# How the length of a simulation cell sets the width of stripes

Take a model ferroelectric film, 100 nm thick, with round parameters that belong to no particular material. Its electric polarization points up and down in alternating stripes of width $w$. Two energies depend on $w$.

**Walls.** Every boundary between stripes costs energy. Halving $w$ doubles the number of walls, so this cost varies as $1/w$.

**Stray field.** The stripe ends carry alternating charges. Their field reaches a distance proportional to $w$ before neighbouring stripes cancel it, so this cost varies as $w$.

The sum is lowest where the two costs are equal: find the grey crossing in panel (a) and read off the best width, $w_0$.

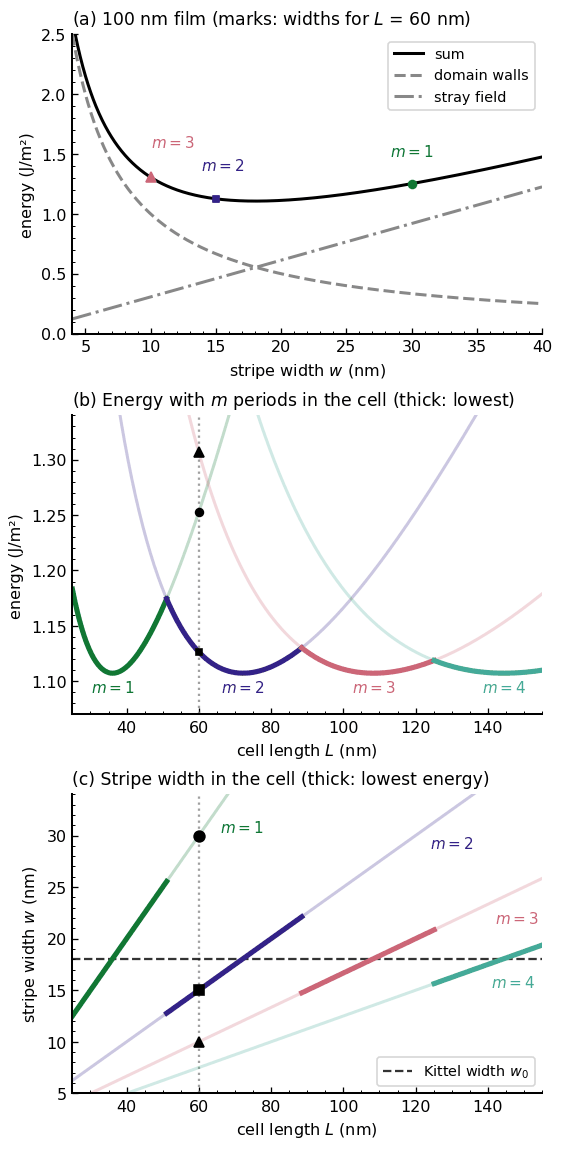

**Now add the cell.** A simulation repeats a cell of length $L$ endlessly, so the cell must hold a whole number $m$ of up-down pairs. With straight stripes parallel to a cell edge, only the widths $w=L/2m$ are allowed. The coloured marks in (a) show three that fit $L=60$ nm; none sits at the minimum.

**Vary $L$.** For fixed $m$, the energy is the black curve of (a) stretched sideways by $2m$. That is why the valleys in (b) are equally deep and evenly spaced, but ever broader.

**Find the switch.** Where the green and dark blue curves cross, one pair and two pairs cost the same. The same $L$ is shared by twice as many stripes, so the widths differ by a factor of 2. Making $w$ larger than $w_0$ by some factor costs as much as making it smaller by that factor, because the two energies merely swap values. The widths are therefore $\sqrt2\,w_0$ and $w_0/\sqrt2$.

Just before the switch, the stripes are 41% too wide. Yet the energy exceeds its minimum by only

$$\tfrac12\left(\sqrt2+\tfrac1{\sqrt2}\right)-1\approx6\%.$$

**Choose $L$.** A low energy is thus weak evidence of a good width. Panel (c) offers two remedies: set $L$ where a thick line meets the dashed one, or use a longer cell, whose thick segments stray less from $w_0$.